\section*{How exponential kinetics blurs a capture-emission map}

\textbf{Lecturer:} A capture-emission map shows how the charge-trapping defects of a transistor are spread over capture time $\tau_c$ and emission time $\tau_e$. We want to know what differentiating stress-recovery data does to it. Natural logarithms serve as coordinates, with $t_0=1$ s as the time unit:
\begin{equation}
u=\ln\frac{\tau_c}{t_0},\quad v=\ln\frac{\tau_e}{t_0},\quad x=\ln\frac{t_s}{t_0},\quad y=\ln\frac{t_r}{t_0}.
\end{equation}
Here $t_s$ is the stress time and $t_r$ the recovery time. The true map $g(u,v)\ge 0$ is the share of the saturated threshold shift per unit area of the $(u,v)$ plane, so its integral is 1. We assume that its second moments are finite.

\textbf{Student:} And the kinetics?

\textbf{Lecturer:} First order, with independent defects that start empty. During stress we let capture alone act, and during recovery emission alone. A defect is then charged with probability $1-e^{-t_s/\tau_c}$ after stress, and a charged one survives recovery with probability $e^{-t_r/\tau_e}$.

\subsection*{Problem 1: From data to apparent map}

Let $S(x,y)$ be the magnitude of the threshold shift left after stress and recovery, divided by its saturated value. Express the apparent map
\begin{equation}
G(x,y)=-\frac{\partial^2 S}{\partial x\,\partial y}
\label{eq:def}
\end{equation}
through the true map $g$.

\subsubsection*{Solution}

\textbf{Student:} Why the minus sign? A second derivative doesn't come with one.

\textbf{Lecturer:} The signal grows with stress time and shrinks with recovery time. The minus sign makes the map non-negative, as the algebra will show. Add up the defects:
\begin{equation}
S(x,y)=\iint g(u,v)\left[1-e^{-e^{x-u}}\right]e^{-e^{y-v}}\,du\,dv ,
\label{eq:signal}
\end{equation}
because $t_s/\tau_c=e^{x-u}$ and $t_r/\tau_e=e^{y-v}$. Differentiate the two factors:
\begin{equation}
\frac{\partial}{\partial x}\left[1-e^{-e^{x-u}}\right]=k(x-u),\qquad
-\frac{\partial}{\partial y}e^{-e^{y-v}}=k(y-v),
\end{equation}
with the same kernel in both directions,
\begin{equation}
k(z)=e^{z-e^{z}} .
\label{eq:kernel}
\end{equation}

\textbf{Student:} You are about to pull derivatives through an integral. May you?

\textbf{Lecturer:} Yes. From $k'(z)=(1-e^z)k(z)$ the kernel has its maximum at $z=0$, so $0<k\le 1/e$. The differentiated integrands are therefore bounded by a constant times $g$, which is integrable, and dominated convergence permits the exchange. Hence
\begin{equation}
G(x,y)=\iint g(u,v)\,k(x-u)\,k(y-v)\,du\,dv .
\label{eq:conv}
\end{equation}
The apparent map is the true map convolved with $k$ along each axis, and it is non-negative.

\subsection*{Problem 2: Moments of the kernel}

Find the area, the mean and the variance of $k(z)$.

\subsubsection*{Solution}

\textbf{Student:} The mean must be zero. You have just shown that the peak sits at $z=0$.

\textbf{Lecturer:} A peak fixes the mean if the curve is symmetric, and this one isn't. Towards short times, $z\to-\infty$, it falls as $e^{z}$. Towards long times it falls as $e^{z-e^{z}}$, which is far steeper. Let us compute the moments from the generating function. With $t=e^z$ and $dz=dt/t$,
\begin{equation}
M(s)=\int_{-\infty}^{\infty}e^{sz}k(z)\,dz=\int_0^\infty t^{s}e^{-t}\,dt=\Gamma(1+s),\qquad s>-1 .
\label{eq:mgf}
\end{equation}
The area is $M(0)=\Gamma(1)=1$. The first and second derivatives of $\ln M$ at $s=0$ are the mean and the variance. Weierstrass's product for the gamma function gives
\begin{equation}
\ln\Gamma(1+s)=-\gamma s+\sum_{n=1}^{\infty}\left[\frac{s}{n}-\ln\left(1+\frac{s}{n}\right)\right],
\end{equation}
where $\gamma$ is Euler's constant. Differentiate once and set $s=0$: each term of the sum gives $1/n-1/n=0$. Differentiate twice: each term gives $1/(n+s)^2$. Therefore
\begin{equation}
\langle z\rangle=-\gamma=-0.5772,\qquad
\mathrm{Var}(z)=\sum_{n=1}^{\infty}\frac{1}{n^2}=\frac{\pi^2}{6}=1.645.
\label{eq:moments}
\end{equation}

\textbf{Student:} I still object. The variable $t=e^z$ is a time divided by its time constant, and its density is $e^{-t}$. Its mean is 1, so the mean time is right.

\textbf{Lecturer:} The mean of $t$ is indeed $M(1)=\Gamma(2)=1$. But the map is drawn over $\ln t$, and the logarithm is concave. By Jensen's inequality $\langle\ln t\rangle\le\ln\langle t\rangle=0$. The negative shift agrees with your correct mean time.

Compared with its peak at $z=0$, the kernel has its mean further left, at $z=-0.577$. The plot of $k(z)$ shows the reason: a long tail reaches towards short times, while the side towards long times drops steeply.

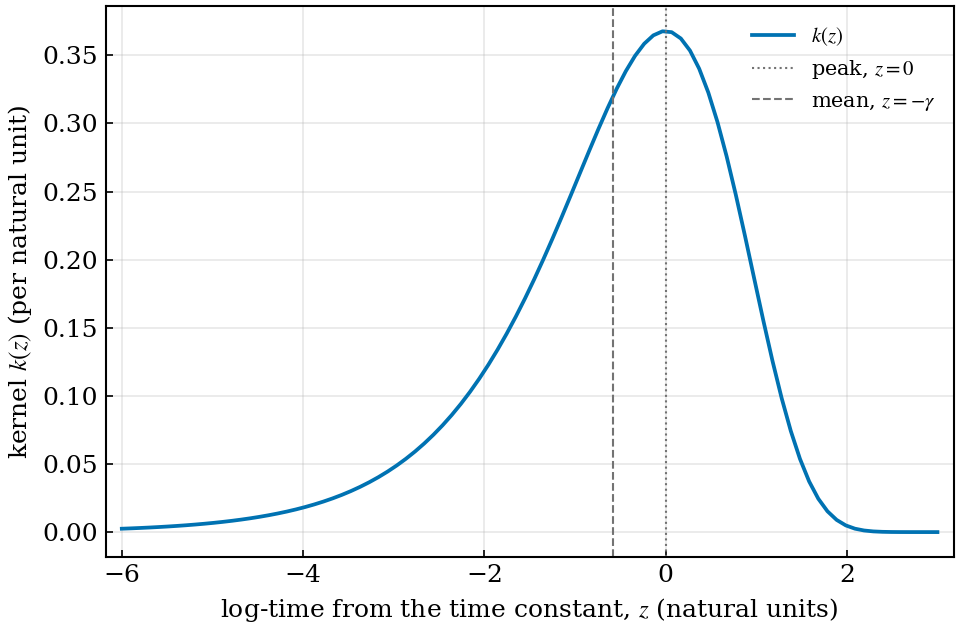

\subsection*{Problem 3: Moments of the blurred map}

Let $\mu_u,\mu_v$ be the means of $g$, $\sigma_u^2,\sigma_v^2$ its variances and $C$ its covariance. Find the same quantities for $G$.

\subsubsection*{Solution}

\textbf{Lecturer:} Put $x=u+a$ and $y=v+b$ in \eqref{eq:conv}. For any polynomial $f$ of degree two or less,
\begin{equation}
\iint f(x,y)\,G\,dx\,dy=\iiiint f(u+a,v+b)\,g(u,v)\,k(a)\,k(b)\,du\,dv\,da\,db .
\label{eq:avg}
\end{equation}
All the moments that enter are finite, so Fubini's theorem lets us integrate in any order. Taking $f=1$ shows that $G$ also integrates to 1. Taking $f=x$ and $f=y$ gives
\begin{equation}
\mu_x=\mu_u-\gamma,\qquad \mu_y=\mu_v-\gamma .
\label{eq:means}
\end{equation}
Measured from its mean, the stress coordinate is $x-\mu_x=(u-\mu_u)+(a+\gamma)$. Both brackets average to zero, and they are independent, so the cross term in the square vanishes:
\begin{equation}
\sigma_x^2=\sigma_u^2+\frac{\pi^2}{6},\qquad
\sigma_y^2=\sigma_v^2+\frac{\pi^2}{6}.
\label{eq:vars}
\end{equation}

\textbf{Student:} The covariance can't escape, though. One and the same defect captures and emits. Its two blurs belong together.

\textbf{Lecturer:} They belong to the same defect, but look at the weight in \eqref{eq:avg}. Once $u$ and $v$ are fixed, it is the product $k(a)k(b)$, so $a$ tells us nothing about $b$. Multiply out:
\begin{equation}
\mathrm{Cov}(x,y)=\left\langle\left[(u-\mu_u)+(a+\gamma)\right]\left[(v-\mu_v)+(b+\gamma)\right]\right\rangle=C .
\label{eq:cov}
\end{equation}
Three of the four products contain a factor that averages to zero independently of the other. The term $\langle(u-\mu_u)(v-\mu_v)\rangle=C$ remains. The link between capture and emission sits in $g$, and the blur leaves it alone.

\textbf{Student:} Then the correlation coefficient is unchanged as well.

\textbf{Lecturer:} No, because it divides the covariance by the standard deviations, and those grow:
\begin{equation}
\rho_{xy}=\frac{C}{\sqrt{\left(\sigma_u^2+\pi^2/6\right)\left(\sigma_v^2+\pi^2/6\right)}} .
\label{eq:rho}
\end{equation}
For $C\ne0$ its magnitude is smaller than that of the true coefficient $\rho_{uv}=C/(\sigma_u\sigma_v)$.

\subsection*{Problem 4: Undoing the blur in decades}

An apparent map is plotted over $\log_{10}(t_s/t_0)$ and $\log_{10}(t_r/t_0)$. Its means are $m_x,m_y$, its standard deviations $s_x,s_y$ and its correlation coefficient $r$. Recover the corresponding quantities of the true map.

\subsubsection*{Solution}

\textbf{Student:} Don't I need to deconvolve the whole map?

\textbf{Lecturer:} Not for these five numbers. A decade is $\ln 10$ natural units, so shifts are divided by $\ln 10$ and variances by $(\ln 10)^2$. Solving \eqref{eq:means} and \eqref{eq:vars} for the true values gives
\begin{equation}
m_u=m_x+\frac{\gamma}{\ln 10},\qquad
s_u^2=s_x^2-\frac{\pi^2}{6(\ln 10)^2},
\label{eq:inv}
\end{equation}
and likewise for $v$ and $y$. The covariance $r s_x s_y$ carries over, so for non-zero $s_u$ and $s_v$
\begin{equation}
\rho_{uv}=\frac{r\,s_x s_y}{s_u s_v}.
\label{eq:invrho}
\end{equation}
The shift is 0.251 decades, and the kernel has a standard deviation of 0.557 decades.

\textbf{Student:} What if $s_x$ comes out smaller than that?

\textbf{Lecturer:} Then $s_u^2$ would be negative, which no map $g\ge0$ allows. Such data contradict at least one premise. The same verdict follows if \eqref{eq:invrho} gives a magnitude above 1. At the lower bound, $s_u=0$: all the defects share one capture time, and the entire apparent width along that axis comes from the exponential law.

\subsection*{Problem 5: A SiC MOSFET map at 150 $^\circ$C}

A model SiC MOSFET is stressed and recovered at 150 $^\circ$C, that is, at $T=(150+273.15)$ K. The readings, made up for this exercise, are $m_x=1.5$, $m_y=2.0$, $s_x=1.2$, $s_y=1.6$ and $r=0.5$, the first four in decades. Find the moments of the true map. Then translate the blur into activation energy, assuming $\tau=\tau_0e^{E/(k_BT)}$ with one prefactor $\tau_0$ for all capture times and another for all emission times.

\subsubsection*{Solution}

\textbf{Lecturer:} Insert the readings in \eqref{eq:inv} and \eqref{eq:invrho}:

\begin{center}
\begin{tabular}{lcc}
Quantity & Apparent map & True map \\
\hline
Mean, capture axis (decades) & 1.5 & 1.75 \\
Mean, emission axis (decades) & 2.0 & 2.25 \\
Standard deviation, capture (decades) & 1.2 & 1.06 \\
Standard deviation, emission (decades) & 1.6 & 1.50 \\
Correlation coefficient & 0.5 & 0.602 \\
\end{tabular}
\end{center}

\textbf{Student:} A quarter of a decade hardly sounds worth an office hour.

\textbf{Lecturer:} Turn it into seconds. The geometric mean of the capture times is 56.3 s, where the apparent map suggests 31.6 s. For emission it is 178 s instead of 100 s. Each true value is larger by the factor $e^{\gamma}=1.78$.

\textbf{Student:} And where does the temperature come in? Your kernel doesn't contain it.

\textbf{Lecturer:} It enters when log-time becomes energy. With the assumed law, $E=k_BT\ln(\tau/\tau_0)$, so one natural unit of log-time corresponds to $k_BT$. The prefactor moves the origin and drops out of shifts and widths:
\begin{equation}
\Delta\langle E\rangle=-\gamma k_BT,\qquad
\sigma_{E,\mathrm{blur}}=\frac{\pi}{\sqrt6}\,k_BT .
\label{eq:energy}
\end{equation}
At 150 $^\circ$C the apparent mean energy lies 21.0 meV too low on each axis, and the blur has a standard deviation of 46.8 meV. For capture, the apparent energy spread of 101 meV reduces to a true one of 89.2 meV. The difference is taken between squares, as in \eqref{eq:vars}.

\textbf{Student:} So if I heat the device, the map gets more blurred?

\textbf{Lecturer:} On the energy axis the blur grows in proportion to $T$. On the log-time axes it stays the same at every temperature at which the premises hold: each mean moves by $-\gamma$, each variance gains $\pi^2/6$, and the covariance keeps its value.